# Front roughness from Monte Carlo flux noise at a fixed ray budget

A particle flux estimated by ray tracing is a random variable, so a front moved with that flux acquires a random height error. This page derives the error for a flat front without smoothing. Let a surface cell expect $M$ hits over the whole run, and let the rays be shared among the time steps in proportion to the step durations. The relative rms height error is then $1/\sqrt{M}$, whatever the number and the lengths of the steps. Any other division of the same rays gives a larger error.

## Premises and conventions

Angle brackets denote an average over independent runs with the same settings.

1. **Front.** The front is initially flat and consists of $J$ cells of equal area $A$. The height $h_j$ of cell $j$ is its displacement along the normal of the initial plane, counted positive in the direction of advance. Each cell moves according to its own flux. Neither fluxes nor heights are smoothed, and the update contains no slope term.
2. **Source.** The source emits a constant current of $Q$ particles per unit time. Each ray scores on at most one cell, and it does so with its full weight. The probability $p$ of scoring on a given cell is the same for all cells and all steps, and it does not depend on the heights.
3. **Sampling.** The run has duration $T$ and is divided into $K$ steps of lengths $\Delta t_k$. The number of rays launched in step $k$ is a Poisson variable with mean $N_k>0$. Both $\Delta t_k$ and $N_k$ are chosen before the run. Rays are independent of one another, and different steps use independent random numbers.
4. **Rate law.** The speed of a cell is $b\,\Gamma$, where $\Gamma$ is its particle flux and the constant $b$ is the volume removed or added per arriving particle. The speed is held fixed within a step.

The ray budget $N$ and the expected total number of hits per cell $M$ are

$$N=\sum_{k=1}^{K}N_k,\qquad M=pN .$$

Because $p$ is constant, fixing the budget fixes $M$. Without noise, each cell would have the flux, speed and final height

$$\Gamma=\frac{Qp}{A},\qquad v=b\,\Gamma,\qquad H=vT .$$

We define the rms height error $\sigma$ and the relative error $\varepsilon$ by

$$\sigma^2=\left\langle (h_j-H)^2\right\rangle,\qquad \varepsilon=\frac{\sigma}{H}.$$

The error is thus measured against the distance the front advances during the run.

## Step 1: the hit counts are independent Poisson variables

Let $n_{jk}$ be the number of hits on cell $j$ in step $k$. Its statistics follow from the generating function $G_k=\langle\prod_j s_j^{\,n_{jk}}\rangle$, with one auxiliary variable $s_j$ per cell.

A single ray contributes the factor $s_j$ with probability $p$ for each $j$. It misses all cells, and contributes the factor 1, with probability $1-Jp$. Its generating function is therefore

$$g=1+p\sum_{j=1}^{J}(s_j-1).$$

For $r$ independent rays the generating function is $g^r$. Averaging over the Poisson distribution of $r$ gives

$$G_k=\sum_{r=0}^{\infty}e^{-N_k}\frac{N_k^{\,r}}{r!}\,g^r=e^{N_k(g-1)}=\prod_{j=1}^{J}e^{m_k(s_j-1)},\qquad m_k=pN_k . \tag{1}$$

The result factorises over the cells, so their counts are independent. Each factor is the generating function of a Poisson variable with mean $m_k$. Its first and second derivatives at $s_j=1$ give $\langle n_{jk}\rangle=m_k$ and $\langle n_{jk}(n_{jk}-1)\rangle=m_k^2$. Hence

$$\operatorname{Var}n_{jk}=m_k^2+m_k-m_k^2=m_k . \tag{2}$$

The means add up to $\sum_k m_k=M$.

## Step 2: the height carried by one hit

During step $k$ the source emits $Q\,\Delta t_k$ particles. Each ray is given the weight $Q\,\Delta t_k/N_k$, so that the expected weight of all rays equals this number. Dividing the weight collected on a cell by $A\,\Delta t_k$ gives the flux estimate

$$\hat\Gamma_{jk}=\frac{Q\,n_{jk}}{N_kA}=\Gamma\,\frac{n_{jk}}{m_k}.$$

By premise 4 the cell advances in this step by

$$\delta h_{jk}=b\,\hat\Gamma_{jk}\,\Delta t_k=a_k\,n_{jk},\qquad a_k=\frac{v\,\Delta t_k}{m_k}. \tag{3}$$

The length $a_k$ is the height carried by one hit in step $k$. By premise 3 it is not random.

## Step 3: accumulation over the run

The final height is $h_j=\sum_k a_kn_{jk}$, with mean

$$\langle h_j\rangle=\sum_k a_km_k=v\sum_k\Delta t_k=H .$$

The height is unbiased, so $\sigma^2$ equals its variance. Premises 2 and 3 make the counts of different steps independent, and the variances of independent terms add. Equations (2) and (3) give

$$\sigma^2=\sum_k a_k^2\,m_k=\sum_k\frac{(v\,\Delta t_k)^2}{m_k}. \tag{4}$$

Introduce the share $w_k$ of the time and the share $f_k$ of the rays that belong to step $k$:

$$w_k=\frac{\Delta t_k}{T},\qquad f_k=\frac{N_k}{N}=\frac{m_k}{M},\qquad \sum_k w_k=\sum_k f_k=1 .$$

Substituting $v\,\Delta t_k=Hw_k$ and $m_k=Mf_k$ into (4) and dividing by $H^2$ gives

$$\varepsilon^2=\frac{\Phi}{M},\qquad \Phi=\sum_k\frac{w_k^2}{f_k}. \tag{5}$$

The whole dependence on the schedule is contained in the allocation factor $\Phi$.

## Step 4: the division of the rays

Expanding the square and using the two normalisations yields

$$\sum_k\frac{(w_k-f_k)^2}{f_k}=\sum_k\frac{w_k^2}{f_k}-2\sum_k w_k+\sum_k f_k=\Phi-1 .$$

Equation (5) therefore becomes

$$\varepsilon^2=\frac{1}{M}\left[1+\sum_k\frac{(w_k-f_k)^2}{f_k}\right]. \tag{6}$$

No term of the sum is negative, and the sum vanishes if and only if $f_k=w_k$ in every step. We call this choice *proportional allocation*. It gives the main result:

$$\boxed{\;\varepsilon=\frac{1}{\sqrt{M}},\qquad \sigma=\frac{H}{\sqrt{M}}\qquad\text{for }N_k=N\,\frac{\Delta t_k}{T}\;} \tag{7}$$

Neither $K$ nor the individual step lengths appear in (7). By (6), this is also the smallest error that any schedule with the same budget can reach under premises 1 to 4.

The cancellation of $K$ can be followed directly for equal steps with equal rays. Each step expects $M/K$ hits, so its flux has the relative error $\sqrt{K/M}$, which grows with $K$. The step advances the front by $H/K$, so its height error is $H/\sqrt{KM}$. Adding $K$ such errors in quadrature multiplies this by $\sqrt{K}$ and restores $H/\sqrt{M}$.

Proportional allocation also fixes the full distribution of the height. With $f_k=w_k$, equation (3) gives the same height per hit, $a=H/M$, in every step. The generating functions (1) of the steps multiply to $e^{M(s_j-1)}$ for each cell, so

$$h_j=\frac{H}{M}\,n_j,\qquad n_j=\sum_k n_{jk},\qquad P(n_j=n)=e^{-M}\frac{M^n}{n!}. \tag{8}$$

The final height depends on the total number of hits and not on the steps in which they arrived. No assumption that $m_k$ is large was made, so (7) and (8) also hold when a cell expects less than one hit per step.

## Step 5: from cell error to front roughness

Define the roughness $W$ of one simulated front as the rms deviation from its own mean height $\bar h=J^{-1}\sum_j h_j$:

$$W^2=\frac1J\sum_j(h_j-\bar h)^2=\frac1J\sum_j(h_j-H)^2-(\bar h-H)^2 .$$

Suppose each height has variance $V$ and each pair of different cells has covariance $C$. The first term on the right then averages to $V$. The second contains $J$ variances and $J(J-1)$ covariances, divided by $J^2$, and averages to $V/J+(1-1/J)\,C$. Subtraction gives

$$\langle W^2\rangle=\left(1-\frac1J\right)(V-C). \tag{9}$$

By Step 1 the cells are independent, so $V=\sigma^2$ and $C=0$. With proportional allocation,

$$\sqrt{\langle W^2\rangle}=\frac{H}{\sqrt M}\sqrt{1-\frac1J}. \tag{10}$$

Equation (10) survives if premise 3 is changed so that each step launches a prescribed whole number $N_k$ of rays. The generating function is then $g^{N_k}$. All its second derivatives at $s_1=\dots=s_J=1$ equal $N_k(N_k-1)p^2$. The count on a cell therefore has mean $m_k$ and variance $m_k(1-p)$, and the counts on two different cells have covariance $-p\,m_k$.

Summing over the steps with the weights $a_k^2$ gives $V=(1-p)\sigma^2$ and $C=-p\,\sigma^2$, where $\sigma^2$ is the Poisson value (4). The rms error of a cell is multiplied by $\sqrt{1-p}$. The difference $V-C$ is still $\sigma^2$, so the mean square roughness (9) is unchanged.

## Step 6: shadowing and cell size

Let the source cover a plane of area $A_s$, so that the flux leaving it is $Q/A_s$. Define the shadowing factor $\tau$ as the flux on the front divided by this source flux. For square cells of edge $\ell$, the relation $\Gamma=Qp/\ell^2=\tau Q/A_s$ gives

$$p=\frac{\tau\,\ell^2}{A_s},\qquad \varepsilon=\frac{1}{\ell}\sqrt{\frac{\Phi\,A_s}{\tau N}}. \tag{11}$$

At a fixed budget and schedule, halving the cell edge doubles the error. With proportional allocation, a target error $\varepsilon_*$ requires the budget

$$N=\frac{A_s}{\tau\,\ell^2\,\varepsilon_*^2}. \tag{12}$$

## Numerical illustration: the floor of a SiO₂ hole

Consider the etching of the floor of a hole in SiO₂, where shadowing leaves $M$ = 50 hits per cell over the whole run. We describe the floor by premises 1 to 4 with the following assumed parameters, so the results are those of this model:

- a square floor of edge 50 nm, divided into cells of edge $\ell$ = 5 nm;
- a square source plane of edge 100 nm;
- a uniform and constant shadowing factor $\tau$ = 0.01;
- a noise-free etch depth $H$ = 10 nm.

The floor has $J$ = 100 cells. Equation (11) gives $p$ = 2.50 × 10⁻⁵, so the stated hit count corresponds to a budget of $N$ = 2.00 × 10⁶ rays.

With proportional allocation each hit removes 0.200 nm. Equation (7) gives a relative error of **14.1 %**, or $\sigma$ = **1.41 nm**. The rms roughness (10) is 1.407 nm, compared with $\sigma$ = 1.414 nm to the same number of figures. An unshadowed cell ($\tau=1$) under the same rays would expect 5000 hits and have a relative error of 1.41 %.

A floor cell misses the depth $H$ by more than one fifth when its count lies outside the range 40 to 60. By (8), this happens with probability 13.7 %.

The table applies (5) to six schedules with this same budget. In the last three rows the steps form two groups of equal number. "Unequal" means that the step lengths, or the rays per step, of the two groups stand in the ratio 9 : 1.

| Steps | Step lengths | Rays per step | Expected hits per cell and step | $\Phi$ | $\varepsilon$ (%) | $\sigma$ (nm) |
|---|---|---|---|---|---|---|
| 1 | whole run | whole budget | 50 | 1 | 14.1 | 1.41 |
| 10 | equal | equal | 5.0 | 1 | 14.1 | 1.41 |
| 100 | equal | equal | 0.50 | 1 | 14.1 | 1.41 |
| 10 | unequal | proportional to length | 9.0 and 1.0 | 1 | 14.1 | 1.41 |
| 10 | unequal | equal | 5.0 | 1.64 | 18.1 | 1.81 |
| 10 | equal | unequal | 9.0 and 1.0 | 2.78 | 23.6 | 2.36 |

The first four rows have proportional allocation and share one error. This includes the run with 100 steps, in which a cell receives no hit in a given step with probability 60.7 %. The last two rows violate $f_k=w_k$ and have larger errors.

The ratio between the two groups of steps is varied in the figure, which shows $\varepsilon$ for the last three schedules of the table at fixed $M$ = 50 and $K$ = 10. With proportional allocation the error stays at 14.1 % however unequal the steps become. The other two schedules rise above this minimum as soon as the ratio exceeds 1, and unequal rays on equal steps give a larger error than equal rays on unequal steps.

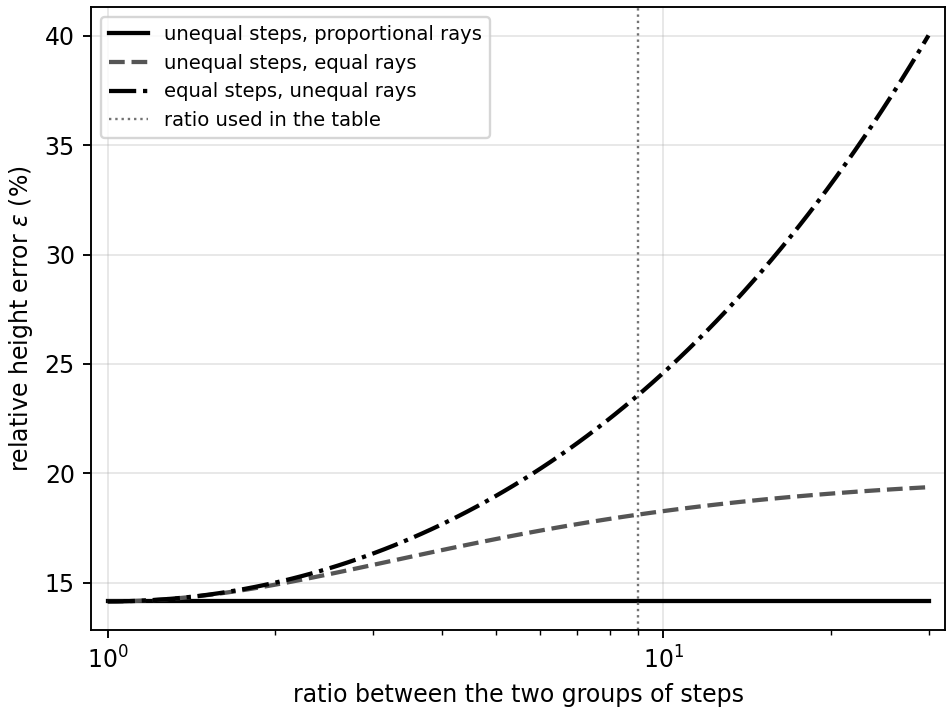

By (6), no rescheduling brings the floor below 14.1 %. Reaching a target of 5 % takes 400 hits per cell, which by (12) means 1.60 × 10⁷ rays, or 8 times the original budget.